# Stability Hessian and imaginary excitation energies

**1. The premises: one energy function for statics and dynamics.**

Atomic units are used and the nuclei are fixed. The electrons form a determinant in a finite orthonormal basis of real spin orbitals $\varphi_p(\tau)$, each of spin up or down, where $\tau$ denotes position and spin. The density matrix has the kernel $\gamma(\tau,\tau')=\sum_{rs}\gamma_{rs}\varphi_r(\tau)\varphi_s(\tau')$, and the energy is

$$E[\gamma]=\operatorname{tr}(h\gamma)+E_{\rm H}[n]+c\,E_{\rm x}[\gamma]+E_{\rm xc}[n_\uparrow,n_\downarrow]+E_{\rm nn}.$$

Here $h$ is the one-electron operator, $E_{\rm H}$ the Hartree energy, $E_{\rm x}$ the Fock exchange energy with weight $c$, $E_{\rm xc}$ a smooth functional of the spin densities, and $E_{\rm nn}$ the nuclear repulsion. The Kohn–Sham matrix $F$ is defined by $dE=\operatorname{tr}(F\,d\gamma)$. The adiabatic premise is that this same $F$, evaluated at the instantaneous $\gamma$, drives the motion:

$$i\dot\gamma=[F[\gamma],\gamma].\tag{1}$$

The reference $\gamma_0$ is real and stationary, $[F_0,\gamma_0]=0$. The basis can therefore be chosen to diagonalise both matrices, with orbital energies $\varepsilon_p$. Indices $i,j$ label occupied orbitals and $a,b$ virtual ones. We admit the $N$ pairs $ai$ in which both orbitals have the same spin, and every statement about stability refers to this space.

The Coulomb integrals, spin sums included, are

$$(pq|rs)=\iint\frac{\varphi_p(\tau)\varphi_q(\tau)\,\varphi_r(\tau')\varphi_s(\tau')}{|\mathbf r-\mathbf r'|}\,d\tau\,d\tau'.$$

Let $W_{pq,rs}$ be the same integral with the kernel $\delta^2E_{\rm xc}/\delta n_\sigma(\mathbf r)\,\delta n_{\sigma'}(\mathbf r')$, taken at the reference, added to the Coulomb kernel. The Hartree and exchange-correlation potentials respond to $\delta n=\sum_{rs}\delta\gamma_{rs}\varphi_r\varphi_s$, and the Fock operator has the kernel $-\gamma(\tau,\tau')/|\mathbf r-\mathbf r'|$. To first order, then,

$$\delta F_{pq}=\sum_{rs}\left[W_{pq,rs}-c\,(pr|sq)\right]\delta\gamma_{rs}.\tag{2}$$

**2. The density matrix is needed to second order.**

Rotations among occupied orbitals, or among virtual ones, leave $\gamma_0$ unchanged. A neighbouring determinant is thus specified by complex amplitudes $z_{ai}$. In blocks ordered occupied, virtual,

$$\gamma=e^{\kappa}\gamma_0e^{-\kappa},\qquad \kappa=\begin{pmatrix}0&-z^\dagger\\ z&0\end{pmatrix},\qquad \gamma_0=\begin{pmatrix}1&0\\0&0\end{pmatrix}.$$

The commutator expansion gives $\gamma=\gamma_0+\gamma^{(1)}+\gamma^{(2)}+O(z^3)$, with

$$\gamma^{(1)}=[\kappa,\gamma_0]=\begin{pmatrix}0&z^\dagger\\ z&0\end{pmatrix},\qquad \gamma^{(2)}=\tfrac12[\kappa,\gamma^{(1)}]=\begin{pmatrix}-z^\dagger z&0\\0&zz^\dagger\end{pmatrix}.$$

Since $F$ is the first derivative of $E$, Taylor's theorem reads

$$E-E_0=\operatorname{tr}(F_0\,\delta\gamma)+\tfrac12\operatorname{tr}(\delta F\,\delta\gamma)+O(\delta\gamma^3).$$

The term $\operatorname{tr}(F_0\gamma^{(1)})$ vanishes because $F_0$ is diagonal and $\gamma^{(1)}$ has no diagonal elements. The orbital energy differences enter through $\gamma^{(2)}$:

$$\operatorname{tr}(F_0\gamma^{(2)})=\sum_{ai}(\varepsilon_a-\varepsilon_i)\,|z_{ai}|^2.\tag{3}$$

**3. Where $A$ and $B$ come from.**

Insert $\gamma^{(1)}_{bj}=z_{bj}$ and $\gamma^{(1)}_{jb}=z_{bj}^*$ into (2), and regard $z$ from now on as a column with $N$ entries. Collecting the coefficients of $z$ and $z^*$ gives

$$(\varepsilon_a-\varepsilon_i)z_{ai}+\delta F_{ai}=(Az+Bz^*)_{ai},\tag{4}$$

$$A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+W_{ai,bj}-c\,(ab|ij),$$

$$B_{ai,bj}=W_{ai,bj}-c\,(aj|bi).$$

Both matrices are real, and both are symmetric because the integrals are unchanged by the interchange $ai\leftrightarrow bj$. As $\delta F$ is Hermitian, the remaining second-order term is

$$\tfrac12\operatorname{tr}(\delta F\,\gamma^{(1)})=\operatorname{Re}\sum_{ai}z_{ai}^*\,\delta F_{ai}.$$

Adding (3) and using (4), the second-order energy is

$$E^{(2)}=z^\dagger Az+\operatorname{Re}\,(z^\dagger Bz^*).$$

**4. Why real and imaginary rotations separate.**

Write $z=x+iy$ with real $x$ and $y$. The symmetry of $A$ cancels the cross terms in $z^\dagger Az=x^TAx+y^TAy$. The cross terms of $z^\dagger Bz^*$ are imaginary, so its real part is $x^TBx-y^TBy$. Hence

$$E^{(2)}=x^TPx+y^TMy,\qquad P=A+B,\quad M=A-B.\tag{5}$$

The stability Hessian, the matrix of second derivatives with respect to $(x,y)$, is block diagonal with blocks $2P$ and $2M$. If both are positive definite, the reference is a strict local minimum. A negative eigenvalue of $P$ marks a real rotation that lowers the energy, and a negative eigenvalue of $M$ marks an imaginary one.

The kernel $W$ cancels from $M$. This follows also from the first-order density change $\delta n=2\sum_{ai}x_{ai}\varphi_a\varphi_i$, which does not contain $y$.

**5. Why the same matrices govern the motion.**

To first order, (1) is $i\dot\gamma^{(1)}=[F_0,\gamma^{(1)}]+[\delta F,\gamma_0]$. The $ai$ elements of the two commutators are $(\varepsilon_a-\varepsilon_i)z_{ai}$ and $\delta F_{ai}$. Their sum is the left side of (4), so $i\dot z=Az+Bz^*$. The imaginary and real parts of this equation are

$$\dot x=My,\qquad \dot y=-Px.\tag{6}$$

The adiabatic premise has been used here: the $\delta F$ that drives the motion is the $\delta F$ of the energy expansion.

The system (6) is real and linear, so it can be solved with complex exponentials whose real parts are taken afterwards. Put $x=(X+Y)e^{-i\omega t}$ and $y=-i(X-Y)e^{-i\omega t}$. Then

$$M(X-Y)=\omega(X+Y),\qquad P(X+Y)=\omega(X-Y).\tag{7}$$

The sum and difference of these equations form the Casida problem for the excitation energies $\omega$:

$$\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\Y\end{pmatrix}.$$

**6. Why the roots come in pairs.**

In the variables of (7) the characteristic polynomial is

$$\det\begin{pmatrix}\omega&-M\\-P&\omega\end{pmatrix}=\det(\omega^2-MP),$$

where the block determinant formula applies because $\omega$ times the unit matrix commutes with every block. The $2N$ roots therefore form $N$ pairs $\pm\omega$, one for each eigenvalue $\omega^2$ of $MP$, counted with multiplicity. A product of symmetric matrices need not be symmetric, so the reality of $\omega^2$ requires a further premise.

**7. The counting uses a similarity and a congruence.**

Let $M$ be positive definite. It then has a symmetric, positive definite square root, and we can form the real symmetric matrix

$$C=M^{1/2}PM^{1/2}=M^{-1/2}(MP)M^{1/2}.$$

The second form shows that $C$ is similar to $MP$. The values $\omega^2$ are thus the eigenvalues of $C$, and they are real.

The first form shows that $C$ is congruent to $P$: with $x=M^{1/2}\xi$ we have $\xi^TC\xi=x^TPx$. The number of negative eigenvalues of a real symmetric matrix is the largest dimension of a subspace on which its quadratic form is negative definite. The invertible map $\xi\mapsto x$ preserves dimensions, so this number is the same for $C$ and $P$. The same argument applies to the positive eigenvalues, and the zero eigenvalues make up the remainder. This is Sylvester's law of inertia, and it gives the result:

> For a real stationary reference with adiabatic response and $A-B$ positive definite, all $\omega^2$ are real, and the numbers of positive, zero and negative $\omega^2$ equal the numbers of positive, zero and negative eigenvalues of $A+B$. If $A+B$ is also positive definite, all $\omega^2$ are positive. Otherwise the number of imaginary pairs $\omega=\pm i\Gamma$, with $\Gamma>0$, equals the number of negative eigenvalues of $A+B$.

**8. What an imaginary root describes.**

Let $C\xi=-\Gamma^2\xi$ with $\xi$ real, and set $x_0=M^{1/2}\xi$, so that $MPx_0=-\Gamma^2x_0$. Substitution shows that (6) has the solutions

$$x=x_0e^{\pm\Gamma t},\qquad y=\pm\Gamma M^{-1}x.$$

Thus $\Gamma$ is the growth or decay rate of a small disturbance in the linearised motion. The direction $x_0$ lowers the energy, since $x_0^TPx_0=-\Gamma^2\xi^T\xi$. Along the moving solution, however, $y^TMy=\Gamma^2x^TM^{-1}x=-x^TPx$. The two terms of (5) cancel, and the disturbance grows at constant $E^{(2)}=0$.

The first equation of (7) also gives

$$X^\dagger X-Y^\dagger Y=\operatorname{Re}\left[(X+Y)^\dagger(X-Y)\right]=(\operatorname{Re}\omega)\,(X+Y)^\dagger M^{-1}(X+Y).$$

A mode with positive $\omega$ can therefore be normalised to $X^\dagger X-Y^\dagger Y=1$. For an imaginary root this quantity vanishes, and no scaling brings it to one.

**9. The premise on $A-B$ cannot be dropped.**

For $N=1$ and $P=M=-1$, the roots $\omega=\pm1$ are real although the reference is an energy maximum. Real roots alone therefore do not prove stability. For

$$P=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad M=\begin{pmatrix}0&1\\1&0\end{pmatrix},$$

one finds $(MP)^2=-1$ and $\omega^2=\pm i$, so the roots are neither real nor imaginary.

For $c=0$, the matrix $M$ is diagonal with entries $\varepsilon_a-\varepsilon_i$, and the premise holds when all these differences are positive. For $c\ne0$, it contains exchange integrals and must be checked separately.

**10. In H₂ the sign change occurs in the triplet block.**

Take $c=1$ and $E_{\rm xc}=0$, the Hartree–Fock case of the energy above. Place one normalised s function on each nucleus, $\chi_1$ and $\chi_2$, at separation $R$ and with overlap $S$. The spatial orbitals are

$$g=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad u=\frac{\chi_1-\chi_2}{\sqrt{2(1-S)}}.$$

The reference has $g$ doubly occupied. It is stationary at every $R$, because inversion symmetry makes $F_{gu}$ vanish. Write $h_g,h_u$ for the diagonal elements of $h$, and define $J_g=(gg|gg)$, $J_u=(uu|uu)$, $U=(gg|uu)$ and $Q=(gu|gu)$. Then $\varepsilon_g=h_g+J_g$ and $\varepsilon_u=h_u+2U-Q$.

There are two pairs, $g\to u$ for each spin. The exchange terms between opposite spins vanish in the spin sum, so

$$A=\begin{pmatrix}m&Q\\Q&m\end{pmatrix},\qquad B=\begin{pmatrix}0&Q\\Q&0\end{pmatrix},$$

$$m=\varepsilon_u-\varepsilon_g+Q-U=h_u-h_g-J_g+U.$$

Hence $M$ is $m$ times the unit matrix. The eigenvectors of $P$ are the singlet $(1,1)$ and the triplet $(1,-1)$ of zero spin projection, with

$$P_{\rm S}=m+2Q,\qquad P_{\rm T}=m-2Q,\qquad \omega_{\rm S,T}^2=mP_{\rm S,T}.\tag{8}$$

The integral $Q$ is a Coulomb self-energy and is positive. For $m>0$ the singlet root is therefore real, and the triplet root is imaginary when $2Q>m$. The Coulson–Fischer point is the distance $R_{\rm CF}$ at which $P_{\rm T}$ passes through zero.

**11. Where the unstable direction leads.**

The finite rotation $x=(\theta,-\theta)$ produces the orbitals $g\cos\theta\pm u\sin\theta$ for spins up and down. Exchange cancels the Hartree self-repulsion of each electron, which leaves the repulsion between the two orbital densities:

$$E(\theta)=2h_g\cos^2\theta+2h_u\sin^2\theta+J_g\cos^4\theta+J_u\sin^4\theta+(2U-4Q)\sin^2\theta\cos^2\theta+\frac1R.$$

Replacing $\cos^2\theta$ by $1-\sin^2\theta$ gives

$$E(\theta)-E_0=2P_{\rm T}\sin^2\theta+D\sin^4\theta,\qquad D=J_g+J_u-2U+4Q.$$

The leading term $2P_{\rm T}\theta^2$ agrees with (5). The coefficient $D$ is positive, being $4Q$ plus the Coulomb self-energy of $g^2-u^2$. For $-D<P_{\rm T}<0$, the minimum along this path lies at

$$\sin^2\theta_0=-\frac{P_{\rm T}}{D},\qquad E(\theta_0)-E_0=-\frac{P_{\rm T}^2}{D}.\tag{9}$$

With (8) this gives $\Gamma^2=mD\sin^2\theta_0$. The imaginary root and the determinant with different orbitals for the two spins appear together.

**12. Numerical illustration: H₂ beyond the Coulson–Fischer point.**

Let each basis function be a Gaussian, $\chi=(2\eta/\pi)^{3/4}e^{-\eta r^2}$, centred on its nucleus, with an assumed exponent $\eta$ = 0.3 bohr⁻². All numbers below belong to this model.

The overlap is $S=e^{-\eta R^2/2}$. The square $\chi_1^2$ is a normalised Gaussian density of exponent $2\eta$, and $\chi_1\chi_2$ is $S$ times such a density at the bond midpoint. At distance $d$, the potential of one such density and the repulsion of two are

$$v(d)=\frac{\operatorname{erf}(\sqrt{2\eta}\,d)}{d},\qquad w(d)=\frac{\operatorname{erf}(\sqrt\eta\,d)}{d},$$

with limits $v(0)=2\sqrt{2\eta/\pi}$ and $w(0)=2\sqrt{\eta/\pi}$. Adding the kinetic energy to the attraction of both nuclei gives

$$h_{11}=\tfrac32\eta-v(0)-v(R),\qquad h_{12}=S\left[\tfrac12\eta(3-\eta R^2)-2v(R/2)\right].$$

Expansion of $g$ and $u$ in the basis functions yields, with the upper signs for $g$,

$$h_{g,u}=\frac{h_{11}\pm h_{12}}{1\pm S},\qquad J_{g,u}=\frac{(1+2S^2)\,w(0)+w(R)\pm4S\,w(R/2)}{2(1\pm S)^2},$$

$$U=\frac{(1-2S^2)\,w(0)+w(R)}{2(1-S^2)},\qquad Q=\frac{w(0)-w(R)}{2(1-S^2)}.$$

Solving $m=2Q$ gives $R_{\rm CF}$ = 2.43 bohr. Equation (8) gives the following values on the two sides of this point.

| Quantity | $R$ = 2 bohr | $R$ = 3 bohr |
|---|---|---|
| $Q$ (hartree) | 0.128 | 0.156 |
| $m$ (hartree) | 0.365 | 0.194 |
| $P_{\rm S}$ (hartree) | 0.621 | 0.507 |
| $P_{\rm T}$ (hartree) | 0.109 | −0.118 |
| $\omega_{\rm S}^2$ (hartree²) | 0.227 | 0.0984 |
| $\omega_{\rm T}^2$ (hartree²) | 0.0399 | −0.0230 |

At the shorter distance both $A+B$ and $A-B$ are positive definite, and both $\omega^2$ are positive.

The separation $R$ is varied continuously in the plot, which shows the roots of (8) together with $P_{\rm T}$ and $m$ at fixed $\eta$ = 0.3 bohr⁻². The triplet excitation energy falls to zero at $R_{\rm CF}$ = 2.43 bohr, exactly where $P_{\rm T}$ changes sign, and beyond this point it is imaginary, with growth rate $\Gamma$. Over the whole range shown $m$ stays positive, so the premise on $A-B$ holds, and the singlet root remains real.

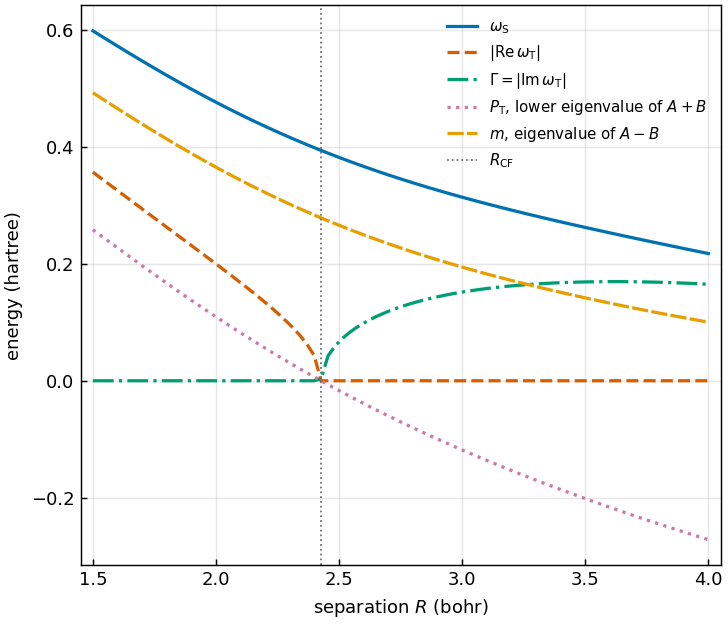

At 3 bohr, $A-B$ is still positive definite. So is $A$, whose lower eigenvalue is $m-Q$ = 0.0380 hartree; positivity of $A$ therefore does not imply stability. By (9), a real rotation through $\theta_0$ = 25.2 degrees lowers the energy by 0.584 eV. The singlet excitation energy remains real, at 8.54 eV. The one negative eigenvalue of $A+B$ produces one imaginary pair, $\omega_{\rm T}=\pm i\Gamma$, with $\Gamma$ = 4.12 eV, and the corresponding disturbance grows by a factor $e$ in 1.60 × 10⁻¹⁶ s.